\section*{Contraction of a released silicon membrane by surface stress}

A square patch of Si(100), 5 nm thick and 100 nm on a side, is free along all its edges. No external load acts on it, and its interior has no built-in strain. Each face carries a surface stress. This guide derives the in-plane strain that results, once from forces and once from energy. At each stop, cover the lines below and write down your prediction before you read on.

\subsection*{Conventions}

The axes $x$ and $y$ lie in the film along $[100]$ and $[010]$, and $z$ points along the film normal $[001]$. The mid-plane is $z=0$, face 1 is $z=+h/2$ and face 2 is $z=-h/2$. Strains are measured from the crystal with a stress-free interior, and extension is positive. Tensile stress is positive.

The surface stress $f_i$ of face $i$ is a force per unit length of a cut through that face. It is positive when the two sides of the cut pull on each other. It is isotropic, so it has the same value for every in-plane direction of the cut and no shear part. It is taken as independent of strain, and lengths and areas are those of the reference state.

The elastic law of the cubic crystal is
\begin{equation}
\sigma_x=C_{11}e_x+C_{12}(e_y+e_z),
\label{hooke}
\end{equation}
with the other two normal stresses obtained by exchanging the axes. Each shear stress is $C_{44}$ times its engineering shear strain.

The claim to be derived is
\begin{equation}
e_0=-\frac{f_1+f_2}{M h},\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\label{claim}
\end{equation}
Here $e_0$ is the strain of the mid-plane, equal along $x$ and $y$, and $M$ is the biaxial modulus of the (100) film. The mid-plane has to be named because unequal faces bend the film, and the strain then differs from one depth to another.

\textbf{Stop 1.} Both faces are under tension. Does the film become wider or narrower?

\textbf{Answer.} Narrower. The faces pull inward and the interior is compressed until it pushes back equally hard. This is the minus sign in (\ref{claim}).

\subsection*{Route 1: balance of forces and moments}

\textbf{Step 1: the stress normal to the film.} Consider a region away from the edges, where the stress does not vary with $x$ or $y$. Local equilibrium along $z$ then reduces to $\partial\sigma_z/\partial z=0$, so $\sigma_z$ has one value through the thickness.

\textbf{Stop 2.} What fixes that value?

\textbf{Answer.} The faces do. A flat face under uniform surface stress exerts no normal force on the interior. A face with curvature $\kappa$ in both directions exerts a pressure of magnitude $2f_i|\kappa|$. The curvature will turn out to be proportional to the surface stresses, so this pressure is of second order in them and is dropped. Hence $\sigma_z=0$ at every depth. The same argument removes the shear stresses on planes parallel to the film.

Setting $\sigma_z=C_{11}e_z+C_{12}(e_x+e_y)$ to zero gives
\begin{equation}
e_z=-\frac{C_{12}}{C_{11}}(e_x+e_y).
\label{ez}
\end{equation}
Insertion into (\ref{hooke}) leaves a law for the plane,
\begin{equation}
\sigma_x=A e_x+B e_y,\qquad \sigma_y=B e_x+A e_y,
\label{plane}
\end{equation}
\begin{equation}
A=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad B=C_{12}-\frac{C_{12}^2}{C_{11}} .
\end{equation}
Two combinations will be needed: $A+B=M$ and $A-B=C_{11}-C_{12}$.

\textbf{Step 2: cut the film.} Make an imaginary cut normal to $x$ through the whole thickness. The part beyond the cut ends at a free edge, so the total force across the cut must vanish.

\textbf{Stop 3.} Three contributions cross each unit length of the cut. Write their sum.

\textbf{Answer.} The two faces contribute $f_1$ and $f_2$, and the interior contributes the integral of its stress:
\begin{equation}
f_1+f_2+\int_{-h/2}^{h/2}\sigma_x\,dz=0 .
\label{force}
\end{equation}
A cut normal to $y$ gives the same equation with $\sigma_y$.

\textbf{Step 3: insert the strains.} In a thin plate the in-plane strains vary linearly with depth, $e_x=e_{x0}+\kappa_x z$ and $e_y=e_{y0}+\kappa_y z$. The terms in $z$ integrate to zero between symmetric limits. The two force equations become
\begin{equation}
h(Ae_{x0}+Be_{y0})=-(f_1+f_2),\qquad h(Be_{x0}+Ae_{y0})=-(f_1+f_2).
\label{two}
\end{equation}

\textbf{Stop 4.} Nothing so far has made the two strains equal. Which operation on (\ref{two}) shows that they are?

\textbf{Answer.} Subtraction. It gives $(C_{11}-C_{12})(e_{x0}-e_{y0})=0$. Since $C_{11}$ differs from $C_{12}$, the strains share one value $e_0$. Either equation then reads $hMe_0=-(f_1+f_2)$, which is (\ref{claim}). The surface stress has no shear part, so balance of the shear force gives $hC_{44}\gamma_{xy}=0$ at the mid-plane, and the in-plane shear vanishes there.

\textbf{Step 4: the bending.} The moment across the cut must vanish too. Taken about the mid-plane, it is
\begin{equation}
\frac h2(f_1-f_2)+\int_{-h/2}^{h/2}\sigma_x z\,dz=0 .
\label{moment}
\end{equation}
The terms in $e_{x0}$ and $e_{y0}$ drop out, and $\int z^2dz=h^3/12$. Subtracting the $x$ and $y$ equations gives $\kappa_x=\kappa_y=\kappa$, and then
\begin{equation}
\kappa=-\frac{6(f_1-f_2)}{M h^2}.
\label{kappa}
\end{equation}
This confirms that $\kappa$ is of first order in the surface stresses, as Step 1 required. The sum of the surface stresses sets the contraction and their difference sets the bending.

\subsection*{Route 2: minimum of the stored energy}

This route uses no cut and no condition on $\sigma_z$. It starts from the principle that a body without external load, held at fixed temperature, is in stable equilibrium where its stored free energy is least.

\textbf{Step 1: energy of the interior.} The energy per unit volume of the cubic crystal is
\begin{equation}
w=\tfrac12C_{11}(e_x^2+e_y^2+e_z^2)+C_{12}(e_xe_y+e_ye_z+e_ze_x)+\tfrac12C_{44}\Gamma ,
\label{w}
\end{equation}
where $\Gamma$ is the sum of the squares of the three engineering shear strains. Let $p$ be the mean in-plane strain and $q$ half the difference, so that $e_x=p+q$ and $e_y=p-q$.

\textbf{Stop 5.} The term $2C_{12}pe_z$ couples the plane to the thickness. How can it be removed without differentiating?

\textbf{Answer.} Complete the square in $e_z$. In the new variables the normal-strain part of $w$ is $(C_{11}+C_{12})p^2+(C_{11}-C_{12})q^2+\tfrac12C_{11}e_z^2+2C_{12}pe_z$, and therefore
\begin{equation}
w=Mp^2+(C_{11}-C_{12})q^2+\tfrac12C_{11}\Bigl(e_z+\frac{2C_{12}}{C_{11}}p\Bigr)^2+\tfrac12C_{44}\Gamma .
\label{squares}
\end{equation}
The biaxial modulus has appeared as the coefficient of $p^2$. It can also be written
\begin{equation}
M=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}},
\end{equation}
so it is positive when $C_{11}>C_{12}$ and $C_{11}+2C_{12}>0$. These two inequalities also make $C_{11}$ positive, since $3C_{11}=2(C_{11}-C_{12})+(C_{11}+2C_{12})$.

\textbf{Step 2: energy of the faces.} Stretching a unit area of face $i$ by small strains $e_x$ and $e_y$ takes the work $f_i(e_x+e_y)=2f_ip$. This is the energetic meaning of surface stress.

\textbf{Step 3: add up.} The mean in-plane strain of the plate is $p(z)=e_0+\kappa z$, with $e_0$ and $\kappa$ still unknown. The last three terms of (\ref{squares}) are never negative when $C_{11}>C_{12}$ and both $C_{11}$ and $C_{44}$ are positive. If they can all vanish together, the energy per unit area left to minimise is
\begin{equation}
U=M\int_{-h/2}^{h/2}(e_0+\kappa z)^2dz+2f_1\Bigl(e_0+\frac{\kappa h}2\Bigr)+2f_2\Bigl(e_0-\frac{\kappa h}2\Bigr).
\label{U}
\end{equation}

They can all vanish together, because the displacements
\begin{equation}
u_x=(e_0+\kappa z)x,\qquad u_y=(e_0+\kappa z)y,
\end{equation}
\begin{equation}
u_z=-\frac{\kappa}{2}(x^2+y^2)-\frac{2C_{12}}{C_{11}}\Bigl(e_0z+\frac{\kappa z^2}{2}\Bigr)
\label{disp}
\end{equation}
give $q=0$, zero shear and $e_z=-2C_{12}p/C_{11}$ at every point. For example, the shear strain $\partial u_x/\partial z+\partial u_z/\partial x$ equals $\kappa x-\kappa x=0$.

\textbf{Stop 6.} Does $U$ contain a product $e_0\kappa$? What does your answer imply?

\textbf{Answer.} It does not, since $\int z\,dz=0$. Contraction and bending can be minimised separately. The integral equals $he_0^2+h^3\kappa^2/12$, and completing both squares gives
\begin{eqnarray}
U&=&Mh\Bigl(e_0+\frac{f_1+f_2}{Mh}\Bigr)^2+\frac{Mh^3}{12}\Bigl(\kappa+\frac{6(f_1-f_2)}{Mh^2}\Bigr)^2\nonumber\\
&&-\frac{(f_1+f_2)^2+3(f_1-f_2)^2}{Mh}.
\label{Umin}
\end{eqnarray}
The last term is fixed. The energy is least when both brackets vanish, which gives
\begin{equation}
e_0=-\frac{f_1+f_2}{Mh},\qquad \kappa=-\frac{6(f_1-f_2)}{Mh^2}.
\end{equation}
The first is the claim (\ref{claim}), and the second agrees with the moment balance (\ref{kappa}).

\subsection*{What each route assumes}

\textbf{Both routes} assume a linear elastic crystal with the same stiffness at every depth, a uniform thickness, small strains and rotations, and surface stresses that are isotropic and independent of strain. Both assume free edges and no other source of stress. Both use in-plane strains that are linear in $z$.

\textbf{Route 1} further assumes that the stress does not vary along the film in the region considered, so it describes the film away from its edges. It uses surface stress as a force per length. It needs $C_{11}\neq C_{12}$ and $M\neq0$ to solve the equations, but no energy function. It finds an equilibrium and does not test its stability.

For $e_0$ alone, Route 1 can relax the linear profile. With equal strains $e(z)$ along $x$ and $y$, equation (\ref{force}) gives $M\int e\,dz=-(f_1+f_2)$ for any profile, so (\ref{claim}) then holds for the average of $e$ over the thickness.

\textbf{Route 2} further assumes that the elastic work is stored in an energy function, that stretching a face is reversible, and that the energy of the edges can be left out. It uses surface stress as work per area and strain. It needs $C_{11}>C_{12}$, $C_{11}+2C_{12}>0$ and $C_{44}>0$. In return, it shows that the equilibrium is a minimum.

\subsection*{Numbers for the membrane}

The compiled values for silicon (Oses 2018, temperature not stated) are $C_{11}=165.64$ GPa, $C_{12}=63.94$ GPa and $C_{44}=79.51$ GPa. They satisfy the inequalities of Route 2 and give $M=180.2$ GPa. The surface stresses are assumed parameters of the model, $f_1=1.0$ N/m and $f_2=0.8$ N/m. The strains below are therefore those of the model.

\textbf{Stop 7.} Compute $Mh$ first. What is its unit, and why does that help?

\textbf{Answer.} $Mh=901$ N/m, the same unit as a surface stress, so the strain is a plain ratio of the two. The results are:

\begin{itemize}
\item mid-plane strain: $e_0=-0.200\,\%$;
\item shortening of each side, measured along the mid-plane: 0.200 nm;
\item thickness strain at the mid-plane, from (\ref{ez}): $+0.154\,\%$;
\item interior stress at the mid-plane: $Me_0=-360$ MPa;
\item radius of curvature, $1/|\kappa|$: 3750 nm;
\item in-plane strain at face 1: $-0.266\,\%$;
\item in-plane strain at face 2: $-0.133\,\%$.
\end{itemize}

Face 1 has the larger tension and contracts more, so the edges of the patch curl towards it.

The linear strains leave out half the square of the slope. By (\ref{disp}), the slope of the mid-plane at a corner is $|\kappa|L/\sqrt2$, where $L$ is the side of the patch. The omitted term there is $\kappa^2L^2/4=0.0177\,\%$, which is less than a tenth of $|e_0|$.

\subsection*{Practice}

\textbf{Problem 1.} Keep the same surface stresses. At what thickness is the mid-plane contraction 0.05\,\%?

\textbf{Solution.} Solving (\ref{claim}) for the thickness gives $h=(f_1+f_2)/(M|e_0|)=20.0$ nm.

The contraction falls with thickness at the mid-plane and at both faces, and the mid-plane curve reaches 0.05\,\% at the thickness just found. Plotted is the in-plane contraction against $h$, with the surface stresses held at $f_1=1.0$ N/m and $f_2=0.8$ N/m. The three curves draw together as the film gets thicker, with face 1 always contracting most.

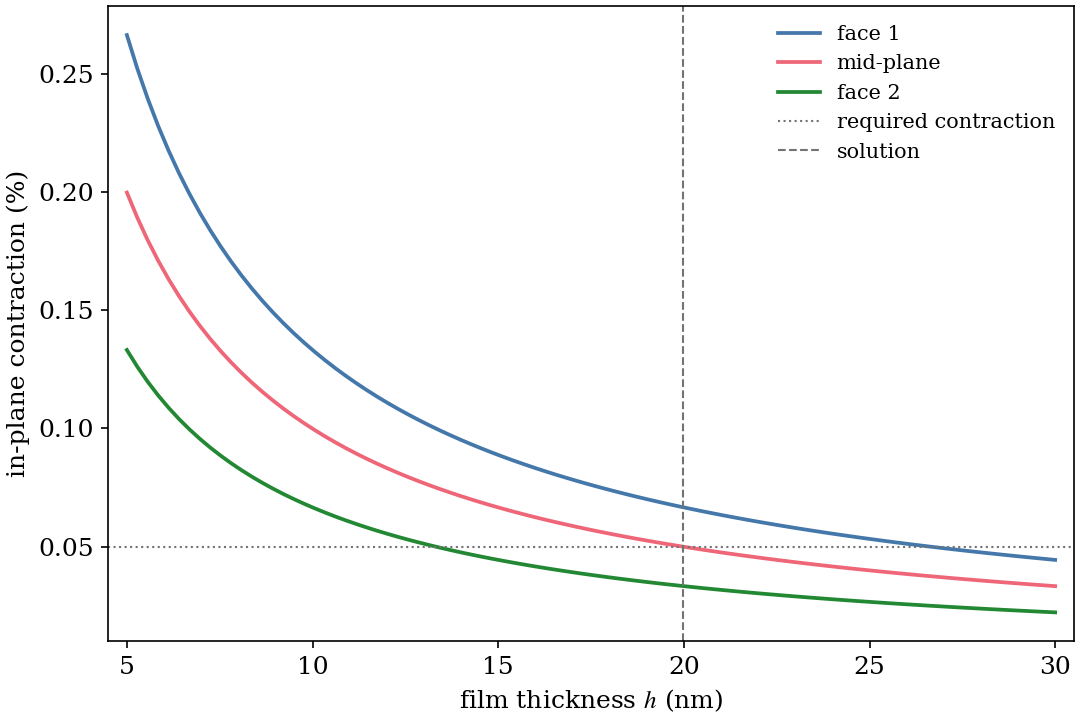

\textbf{Problem 2.} Let $f_1=f$ and $f_2=-f$, with $f>0$. Predict the strain of the mid-plane and of each face.

\textbf{Solution.} The sum vanishes, so $e_0=0$. The difference is $2f$, so $\kappa=-12f/(Mh^2)$. The strain is $-6f/(Mh)$ at face 1 and $+6f/(Mh)$ at face 2. A mid-plane that keeps its length is therefore no proof that the faces are free of surface stress.

\textbf{Problem 3.} Now drop the premise of constant surface stress. Let both faces follow $f(e)=f+se$ under an equal strain $e$ along $x$ and $y$, with assumed values $f=0.9$ N/m and $s=5$ N/m. Does the contraction grow or shrink?

\textbf{Solution.} Equal faces leave the film flat. The force balance is $Mhe+2(f+se)=0$, and hence
\begin{equation}
e=-\frac{2f}{Mh+2s}.
\end{equation}
A positive $s$ makes the faces share the elastic resistance, so the contraction shrinks. For the membrane it is 0.1976\,\%, against 0.1998\,\% with $s=0$. The relative reduction is $2s/(Mh+2s)=1.10\,\%$.